Chain-length scaling of the critical temperature of a symmetric blend in PRISM theory

Statement

A symmetric blend contains chains A and B, each with N sites, segment length σ and the same intramolecular structure factor ω(k). The total site density is ρ and the fraction of A sites is φ. All sites have the same hard core. Outside it they interact through the tails v_AA = v_BB = −v/2 and v_AB = +v/2, where v(r) ≥ 0 and the integrals ∫v d³r and ∫r v d³r are finite and positive.

Transforms are f(k) = ∫f(r) exp(−ik·r) d³r, and β = 1/(k_BT). The direct correlation functions C of the polymer reference interaction site model (PRISM) define

χ(k) = (ρ/2)[C_AA(k) + C_BB(k) − 2C_AB(k)],

and χ without an argument means χ(0). The spinodal is

2χNφ(1 − φ) = 1.  (1)

This holds for any φ in the incompressible limit, and for φ = 1/2 at any compressibility. The critical temperature Tc is defined as the spinodal temperature at φ = 1/2, where χN = 2.

For the Gaussian threads defined below, the atomic mean spherical approximation (MSA) with the core condition gives

k_BTc → (√3/2)(ρ/σ) N^(1/2) ∫r v d³r  as N → ∞.  (2)

The reference molecular closure, taken to first order in βv, gives

χ = βρ∫v g₀ d³r,  k_BTc = (Nρ/2)∫v g₀ d³r,  (3)

where g₀(r) is the pair distribution function of the fluid without tails. The last integral tends to a positive constant, so Tc becomes proportional to N.

The thread model and its solution

Each bead-spring chain is represented by a thread with

1/ω(k) = 1/N + k²σ²/12,

independent of temperature and composition. This form has ω(0) = N and the large-k decay of a continuous Gaussian chain. The core shrinks to a point. The core condition on the total correlation functions h = g − 1 is then h(r = 0) = −1 for each pair, and the part of C inside the core is one basis function, δ(r), with an adjustable amplitude.

For a solution in closed form, assume the Yukawa tail v = ε(a/r)exp(−r/a), whose transform is 4πεa³/(1 + k²a²). Define

x = ka,  y = r/a,  m = √12 a/(σ√N),  b = πρσ²a/3,

so that ω = Nm²/(x² + m²). The bare interaction parameter is χ₀ = βρ∫v d³r = 4πβερa³. It equals 2/N at the temperature T₀ given by k_BT₀ = 2πρa³εN. The critical temperatures of the two closures are

T_MSA = T₀ m[√(1 + m²/4) − m/2],  (4)

T_mol = T₀(1 − 1/D),  D = (1 + m)(1 + m + b).  (5)

Since T₀ ∝ N and m ∝ N^(−1/2), long chains have T_MSA → T₀m ∝ N^(1/2) and T_mol → T₀b/(1 + b) ∝ N.

Proof of the spinodal condition

The PRISM equation for the 2 × 2 matrices h(k) and C(k) is h = ωC(ω + Rh), with R = diag(ρφ, ρ(1 − φ)). Its solution diverges at k = 0 where det(1 − NCR) = 0. Write each element of C(0) as a common part plus a remainder. The determinant is linear in the common part, with slope −Nρ[1 − 2χNφ(1 − φ)]. In the incompressible limit the common part tends to −∞ at fixed remainders, so the slope must vanish, which is (1).

At φ = 1/2, symmetry gives C_AA = C_BB and h_AA = h_BB. The equation then separates into a concentration mode S = ω + (ρ/2)(h_AA − h_AB) and a density mode S₊ = ω + (ρ/2)(h_AA + h_AB):

1/S = 1/ω − χ(k)/2,  1/S₊ = 1/ω − (ρ/2)(C_AA + C_AB).  (6)

Thus S(0) diverges at χN = 2.

The reference fluid

Without tails, every C(k) equals one constant C₀. By (6), S₊ = Nm²/(x² + m′²), where m′² = m²(1 − NρC₀). Inverting the transform of S₊ − ω gives

ρh₀(r) = [3/(πσ²r)][exp(−m′y) − exp(−my)].

The core condition fixes m′ = m + b, so

g₀ = 1 − exp(−my)[1 − exp(−by)]/(by),  (7)

which lies between 0 and 1. The tails cancel in C_AA + C_AB in both closures below, so the density mode keeps this form at all temperatures.

Proof for the atomic closure

The MSA sets each C(r) equal to −β times its tail outside the core. With the δ(r) terms included,

χ(k) = K + χ₀/(1 + x²),

where the constant K is fixed by the core condition. Because h_AA and h_AB both equal −1 at r = 0, that condition reads

∫[S(k) − ω(k)] d³k = 0.  (8)

Put t = Nm²χ₀/2 = m²T₀/T and w = m²(1 − NK/2). Then (6) becomes

S = Nm²(1 + x²)/[(x² + p²)(x² + q²)],

with p² + q² = 1 + w, p²q² = w − t and p, q ≥ 0. Partial fractions give

∫₀^∞ x²(S − ω) dx = (π/2)Nm²[m − (p² + pq + q² − 1)/(p + q)].

With z = p + q and P = pq, condition (8) is therefore z² − mz − (1 + P) = 0. The definitions of p and q also give t = z² − (1 + P)². Hence

z = m/2 + √(1 + P + m²/4),  t = mz − P(1 + P),  S(0) = Nm²/P².

At P = m one finds t = 0 and S(0) = N, the state at infinite temperature. The derivative dt/dP = m/[2√(1 + P + m²/4)] − 1 − 2P is negative, so cooling lowers P steadily. At P = 0, S(0) diverges and t = mz. Then Tc = T₀m²/t = T₀m/z, which is (4).

At this point χ = 2/N, so χ/χ₀ = T_MSA/T₀. The core amplitude K = χ − χ₀ cancels all of the bare interaction except a fraction that tends to m.

Proof for the molecular closure

This closure acts on C convoluted with both chains. For each pair of species i, j it requires, outside the core,

ω∗C_ij∗ω = ω∗(C₀δ − βv_ij g₀)∗ω,

where ∗ denotes convolution in space. Take C(k) to be bounded. The transforms of both sides then decay at least as fast as k⁻⁴, so both sides are continuous at r = 0 and the equality extends to the point core. Division by ω(k)² shows that C_ij = C₀δ − βv_ij g₀. No amplitude is left free: the core condition is imposed on the reference fluid and enters through g₀.

The definition of χ now gives (3). Since v g₀ ≥ 0, χ(k) is largest at k = 0, where S first diverges. As N → ∞, my vanishes at fixed r and (7) decreases to a function that is positive for r > 0. The integral in (3) therefore has a positive limit for every admitted tail. For the Yukawa tail,

χ/χ₀ = ∫₀^∞ y exp(−y) g₀ dy = 1 − (1/b)[1/(1 + m) − 1/(1 + m + b)] = 1 − 1/D,

which proves (5).

The atomic closure with a general tail

Let ⟨…⟩ be the average over space with weight v(r), and put u(k) = ⟨sin(kr)/(kr)⟩ and λ = 6χ₀/σ². At the spinodal, (6) gives S = (12/σ²)/[k² + λ(1 − u)]. Subtracting 12/(k²σ²) from both S and ω turns (8) into

∫₀^∞ λ(1 − u)/[k² + λ(1 − u)] dk = (π/2)√12/(σ√N).

The left side rises from zero with λ, so λ → 0 as N → ∞. By monotone convergence, the left side divided by λ tends to ∫₀^∞ (1 − u)k⁻² dk = π⟨r⟩/4. Hence the critical χ₀ approaches 2σ/(√3⟨r⟩√N), which is (2). The power N^(1/2) thus comes from the right side, an inverse coil size. For the Yukawa tail ∫r v d³r = 8πεa⁴, and (2) reduces to the limit T₀m of (4).

Numbers for the model

The local exponents ν = d ln Tc/d ln N follow from (4) and (5):

ν_MSA = 1/2 + m/[2√(4 + m²)],  ν_mol = 1 − m(2 + 2m + b)/[2D(D − 1)].

For long chains the first approaches 1/2 from above and the second approaches 1 from below. The assumed parameters a/σ = 0.8 and ρσ³ = 0.85 give b = 0.712 and the following values.

N | k_BT₀/ε | k_BT_MSA/ε | k_BT_mol/ε | ν_MSA | ν_mol
50 | 136.7 | 44.1 | 90.0 | 0.596 | 0.879
100 | 273.4 | 66.0 | 165.8 | 0.569 | 0.884
200 | 546.9 | 97.2 | 307.2 | 0.549 | 0.896
500 | 1367.2 | 159.3 | 704.7 | 0.531 | 0.916

From N = 50 to N = 500, T_MSA grows by a factor of 3.61, against 3.16 for the limiting square-root law. Its ratio to the limit (2) rises from 0.823 to 0.940. Over the same range T_mol grows by a factor of 7.83, against 10 for proportionality to N.

How long must the chains be before each closure follows its limiting law? The plot shows the critical temperatures (4) and (5) against N on logarithmic axes, for a/σ = 0.8 and ρσ³ = 0.85, together with their limits T₀m and T₀b/(1 + b). T_MSA approaches its square-root law from below and T_mol its linear law from above, both slowly: at N = 500 they are still 6.0% below and 24% above these limits, respectively.

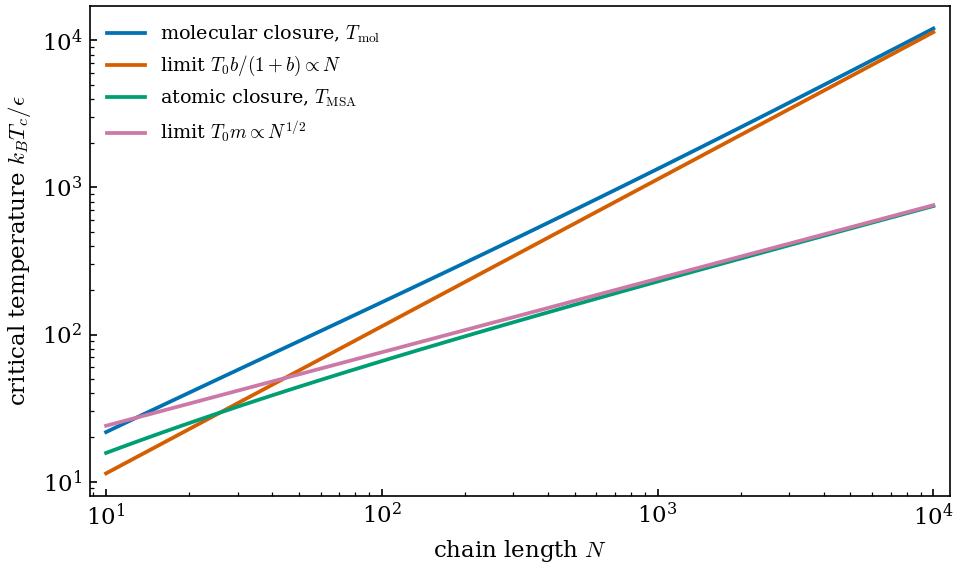

At the critical point, χ/χ₀ in the atomic closure falls from 0.323 to 0.116 over this range and tends to zero. In the molecular closure it falls from 0.659 to 0.515 and tends to the constant b/(1 + b) = 0.416.